# Kramers recursion and the radial moments of a hydrogen-like atom

## Conventions and result

Take one nonrelativistic electron of charge $-e$ bound to a point nucleus of charge $Ze$, with reduced mass $m_r$, in SI units. Define the length $a$, and label a bound state of energy $E<0$ by $n>0$:

$$a=\frac{4\pi\varepsilon_0\hbar^2}{m_rZe^2},\qquad E=-\frac{\hbar^2}{2m_ra^2n^2}.$$

Write $\psi=r^{-1}u(r)\,Y_{lm}$ with $u$ real, and abbreviate $\rho=r/a$, $\alpha=2l+1$. With primes for $d/d\rho$, the radial equation is

$$u''=Qu,\qquad Q=\frac{l(l+1)}{\rho^2}-\frac{2}{\rho}+\frac{1}{n^2}.\tag{1}$$

Normalise by $\int_0^\infty u^2\,d\rho=1$, so that $\langle r^s\rangle=a^s\int_0^\infty\rho^su^2\,d\rho$.

A bound state is the solution that is regular at the origin, $u=C\rho^{l+1}[1+O(\rho)]$ with $C\neq0$, and decays at infinity as a power of $\rho$ times $e^{-\rho/n}$. Hence $\langle r^s\rangle$ is finite for $s>-2l-3$.

**Kramers recursion.** For real $s>-2l-1$,

$$\frac{s+1}{n^2}\langle r^s\rangle-(2s+1)\,a\,\langle r^{s-1}\rangle+\frac{s}{4}\left[(2l+1)^2-s^2\right]a^2\langle r^{s-2}\rangle=0.\tag{2}$$

**Lowest moments.**

$$\left\langle\frac1r\right\rangle=\frac{1}{n^2a},\qquad \langle r\rangle=\frac a2\left[3n^2-l(l+1)\right],\qquad \langle r^2\rangle=\frac{a^2n^2}{2}\left[5n^2+1-3l(l+1)\right].\tag{3}$$

## Derivation 1: the differential equation of the density

**A linear equation for $f=u^2$.** By (1),

$$f'=2uu',\qquad f''=2u'^2+2Qf.$$

Differentiate once more and use $(u'^2)'=2Quu'=Qf'$:

$$f'''=4Qf'+2Q'f.\tag{4}$$

**A total derivative.** Multiplying (4) by $\rho^{s+1}$ and integrating by parts moves all derivatives off $f$. Collect the boundary terms in

$$S=\rho^{s+1}f''-(s+1)\rho^sf'+s(s+1)\rho^{s-1}f-4\rho^{s+1}Qf.$$

The derivative of the first three terms is $\rho^{s+1}f'''+s(s^2-1)\rho^{s-2}f$. Insert (4); its term in $f'$ cancels against the derivative of the last term of $S$:

$$S'=\left[s(s^2-1)\rho^{s-2}-4(s+1)\rho^sQ-2\rho^{s+1}Q'\right]f.$$

Now insert $Q$ and $Q'=-2l(l+1)/\rho^3+2/\rho^2$, and use $4l(l+1)+1=\alpha^2$:

$$-\frac{S'}{4}=\left[\frac{s+1}{n^2}\rho^s-(2s+1)\rho^{s-1}+\frac s4(\alpha^2-s^2)\rho^{s-2}\right]f.\tag{5}$$

**The end points.** At infinity $S\to0$ exponentially. Near the origin $f\simeq C^2\rho^{\alpha+1}$ and $4Q\simeq(\alpha^2-1)/\rho^2$. All four terms of $S$ then go as $C^2\rho^{s+\alpha}$, with coefficients that add to

$$\alpha(\alpha+1)-(s+1)(\alpha+1)+s(s+1)-(\alpha^2-1)=s(s-\alpha).$$

Therefore

$$S=C^2s(s-\alpha)\,\rho^{s+\alpha}+O(\rho^{s+\alpha+1}).\tag{6}$$

For $s>-\alpha$ this vanishes at the origin, and each term of (5) is integrable. Integrate (5) from $0$ to $\infty$ and multiply by $a^s$. The result is (2).

**Climbing the recursion.** Start from $\langle r^0\rangle=1$.

- $s=0$: the third coefficient vanishes, so $1/n^2-a\langle r^{-1}\rangle=0$.
- $s=1$: $2\langle r\rangle/n^2-3a+l(l+1)a^2\langle r^{-1}\rangle=0$. Inserting $\langle r^{-1}\rangle$ gives $\langle r\rangle=\tfrac a2[3n^2-l(l+1)]$.
- $s=2$: $3\langle r^2\rangle/n^2-5a\langle r\rangle+\tfrac12[4l(l+1)-3]a^2=0$. Inserting $\langle r\rangle$ gives $3\langle r^2\rangle/n^2=\tfrac12a^2[15n^2+3-9l(l+1)]$.

These are the three moments (3). The coefficient $s+1$ is nonzero at every later step. By induction, $\langle r^s\rangle/a^s$ is a polynomial in $n^2$ and $l(l+1)$ for each positive integer $s$.

**The edge of the range.** At $s=-\alpha$ the third term of (5) is absent, but (6) gives $S(0)=2\alpha^2C^2$. Integration now yields

$$\frac{1-\alpha}{n^2}\langle\rho^{-\alpha}\rangle+(2\alpha-1)\langle\rho^{-\alpha-1}\rangle=\frac{\alpha^2C^2}{2}.$$

The right side is nonzero. So (2) does not extend to $s=-2l-1$ by dropping its third term, whose coefficient vanishes there while its moment diverges.

## Derivation 2: a generating function for the moments

**Moments as Laguerre integrals.** Take the bound states in their explicit form,

$$u\propto\xi^{l+1}e^{-\xi/2}L_k^\alpha(\xi),\qquad \xi=\frac{2r}{na},\qquad k=n-l-1=0,1,2,\dots$$

The Laguerre polynomials are normalised by their generating function

$$G(t,\xi)=\sum_{k=0}^\infty L_k^\alpha(\xi)\,t^k=(1-t)^{-\alpha-1}\exp\left(-\frac{\xi t}{1-t}\right),\qquad |t|<1.$$

For real $\sigma>-\alpha-1$ define

$$I_\sigma(k)=\int_0^\infty\xi^{\alpha+\sigma}e^{-\xi}\left[L_k^\alpha(\xi)\right]^2d\xi.$$

Since $u^2\propto\xi^{\alpha+1}e^{-\xi}(L_k^\alpha)^2$,

$$\langle r^s\rangle=\left(\frac{na}{2}\right)^s\frac{I_{s+1}}{I_1}.\tag{7}$$

**Sum over all states of one $l$.** Let $F_\sigma(q)=\sum_kI_\sigma(k)\,q^k$ with $0<q<1$. Put $t=\sqrt q\,e^{i\varphi}$, and let a bar denote the average over $\varphi$ from $0$ to $2\pi$. Parseval's theorem gives

$$\sum_k\left[L_k^\alpha(\xi)\right]^2q^k=\overline{|G|^2}.$$

Because $1+2\,\mathrm{Re}\,[t/(1-t)]=(1-q)/|1-t|^2$,

$$e^{-\xi}|G|^2=|1-t|^{-2\alpha-2}\exp\left(-\xi\,\frac{1-q}{|1-t|^2}\right).$$

All terms are nonnegative, so Tonelli's theorem lets the sum and the integrals be taken in any order. The $\xi$ integral is a gamma function:

$$F_\sigma=\Gamma(\alpha+\sigma+1)\,(1-q)^{-\alpha-\sigma-1}\;\overline{|1-t|^{2\sigma}}.\tag{8}$$

Set $w=(1+q)/(1-q)>1$. Then $|1-t|^2/(1-q)=w-\sqrt{w^2-1}\cos\varphi$. The average of the power $\sigma$ of this quantity is Laplace's integral for the Legendre function $P_\sigma(w)$, valid for real $\sigma$ and $w>1$. Thus

$$F_\sigma=\Gamma(\alpha+\sigma+1)\,(1-q)^{-\alpha-1}P_\sigma(w).\tag{9}$$

**The recursion.** Let $s>-\alpha$, so that $F_{s-1}$, $F_s$ and $F_{s+1}$ all exist, and write $K=\Gamma(\alpha+s+1)(1-q)^{-\alpha-1}$.

Multiplying the coefficient of $q^k$ by $2n=2k+\alpha+1$ is the same as applying $D=2q\,d/dq+\alpha+1$ to the series. From (9) and $2q\,dw/dq=w^2-1$,

$$DF_s=K\left[(\alpha+1)\,wP_s+(w^2-1)\frac{dP_s}{dw}\right].$$

Legendre functions of any real degree obey

$$(2s+1)\,wP_s=(s+1)P_{s+1}+sP_{s-1},$$

$$(2s+1)(w^2-1)\frac{dP_s}{dw}=s(s+1)\left(P_{s+1}-P_{s-1}\right).$$

Hence

$$(2s+1)DF_s=K\left[(s+1)(\alpha+s+1)P_{s+1}+s(\alpha-s)P_{s-1}\right].$$

By (9), $K(\alpha+s+1)P_{s+1}=F_{s+1}$ and $KP_{s-1}=(\alpha+s)F_{s-1}$. Compare coefficients of $q^k$:

$$(s+1)I_{s+1}-2n(2s+1)I_s+s(\alpha^2-s^2)I_{s-1}=0.$$

Multiply by $(na/2)^s/(n^2I_1)$ and use (7). The result is (2).

**The moments without the recursion.** Parseval's theorem applied to the binomial series of $(1-t)^\sigma$ gives $\overline{|1-t|^{2\sigma}}=\sum_j\binom{\sigma}{j}^2q^j$. Also $\Gamma(c)(1-q)^{-c}=\sum_i\Gamma(c+i)\,q^i/i!$ for $c>0$. The coefficient of $q^k$ in (8) is therefore

$$I_\sigma=\sum_{j=0}^k\binom{\sigma}{j}^2\frac{\Gamma(\alpha+\sigma+1+k-j)}{(k-j)!}.\tag{10}$$

Put $N=(n+l)!/k!$ and $p=n+l+1$. For $\sigma=0,1,2,3$ the sum has at most $\sigma+1$ terms:

$$\begin{aligned}
I_0/N&=1,\\
I_1/N&=p+k=2n,\\
I_2/N&=p(p+1)+4pk+k(k-1)=2\left[3n^2-l(l+1)\right],\\
I_3/N&=p(p+1)(p+2)+9p(p+1)k+9pk(k-1)+k(k-1)(k-2)\\
&=4n\left[5n^2+1-3l(l+1)\right].
\end{aligned}$$

Equation (7) with $s=-1,1,2$ gives the three moments (3).

Compared with the $l=2$ state of the shell $n=3$, the states $l=1$ and $l=0$ have larger moments both for $s>0$ and for $s<-1$, as the plot of $\langle r^s\rangle/(n^2a)^s$ from (7) and (10) against real $s$ shows. All three curves pass through $1$ at $s=0$, by normalisation, and at $s=-1$, because $\langle 1/r\rangle$ does not depend on $l$. They separate most at negative $s$, which weights the region near the nucleus: the $l=0$ moment diverges as $s\to-3$, while the other two stay finite there.

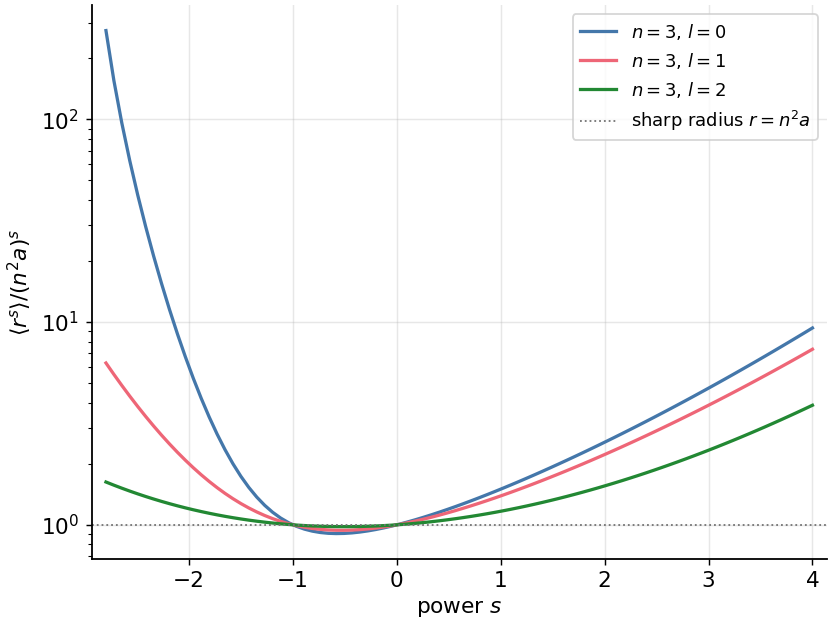

## What each route assumes

Both routes assume the Coulomb Hamiltonian behind (1) and a bound state of definite energy and definite $l$.

| | Derivation 1 | Derivation 2 |
|---|---|---|
| Input | Equation (1) and the behaviour of $u$ at both ends | The Laguerre form of the eigenfunctions |
| Role of $n$ | A label for the energy; its integer value is not used | $n=k+l+1$, with integer $k$ indexing a power series |
| Tools | Integration by parts | Parseval and Tonelli theorems, Laplace's integral, Legendre recurrences |
| Origin of $s>-2l-1$ | $S(0)=0$ and convergence of $\langle r^{s-2}\rangle$ | Convergence of $I_{s-1}$ at $\xi=0$ |
| Source of (3) | The recursion and the normalisation | The finite sum (10), one moment at a time |

The routes differ in reach. At $s=0$ the coefficient of $\langle r^{-2}\rangle$ in (2) vanishes, and at $s=-1$ that of $\langle r^{-1}\rangle$ does. The recursion therefore does not link $\langle r^{-2}\rangle$ to the normalisation.

Derivation 2 supplies this moment. Since $P_{-1}=P_0=1$, equation (9) gives $F_{-1}=F_0/\alpha$, so $I_{-1}=N/\alpha$. By (7),

$$\langle r^{-2}\rangle=\frac{2}{(2l+1)\,n^3a^2}.$$

## Application: Langevin diamagnetism of atomic hydrogen

Take $Z=1$ and a fixed nucleus, so that $m_r=m_e$ and $a$ is the Bohr radius $a_0$. Apply a uniform field $B$ along $z$, with $\mathbf A=\tfrac12\mathbf B\times\mathbf r$. The orbital Hamiltonian gains

$$H_B=\frac{eB}{2m_e}L_z+\frac{e^2B^2}{8m_e}r^2\sin^2\theta,$$

where $\theta$ is the polar angle.

The $1s$ orbital is nondegenerate and $L_z$ annihilates it, so the first term contributes in neither first nor second order of perturbation theory. Spherical symmetry gives $\langle r^2\sin^2\theta\rangle=\tfrac23\langle r^2\rangle$. Through order $B^2$,

$$\Delta E=\frac{e^2B^2}{12m_e}\langle r^2\rangle.$$

For independent ground-state atoms of number density $n_{\mathrm H}$, this shift gives the magnetisation $M=-n_{\mathrm H}\,\partial\Delta E/\partial B$. For $|\chi|\ll1$ the susceptibility is $\chi=\mu_0M/B$. Equation (3) with $n=1$, $l=0$ gives $\langle r^2\rangle=3a_0^2$, hence

$$\chi_{\mathrm{dia}}=-\frac{\mu_0n_{\mathrm H}e^2}{6m_e}\langle r^2\rangle=-\frac{\mu_0n_{\mathrm H}e^2a_0^2}{2m_e}.$$

The root-mean-square radius is 91.7 pm. The molar susceptibility $N_A\chi_{\mathrm{dia}}/n_{\mathrm H}$ is −2.99 × 10⁻¹¹ m³/mol in SI.

The electron spin adds a separate term. With $g=2$ its levels are $\pm\mu_BB$, where $\mu_B=e\hbar/2m_e$. In thermal equilibrium at temperature $T$ they give $M=n_{\mathrm H}\mu_B\tanh(\mu_BB/k_BT)$. For $\mu_BB\ll k_BT$,

$$\chi_{\mathrm{spin}}=\frac{\mu_0n_{\mathrm H}\mu_B^2}{k_BT},\qquad \frac{|\chi_{\mathrm{dia}}|}{\chi_{\mathrm{spin}}}=\frac{2k_BT}{E_h},\qquad E_h=\frac{\hbar^2}{m_ea_0^2}.$$

Model the atomic hydrogen of a process plasma as such a gas, with an assumed density of 10²¹ m⁻³ and an assumed temperature of 400 K. Then $\chi_{\mathrm{dia}}$ is −4.96 × 10⁻¹⁴ and $\chi_{\mathrm{spin}}$ is 1.96 × 10⁻¹¹, both consistent with $|\chi|\ll1$. The model gas is paramagnetic overall, and the Langevin term lowers its susceptibility by the fraction 0.00253.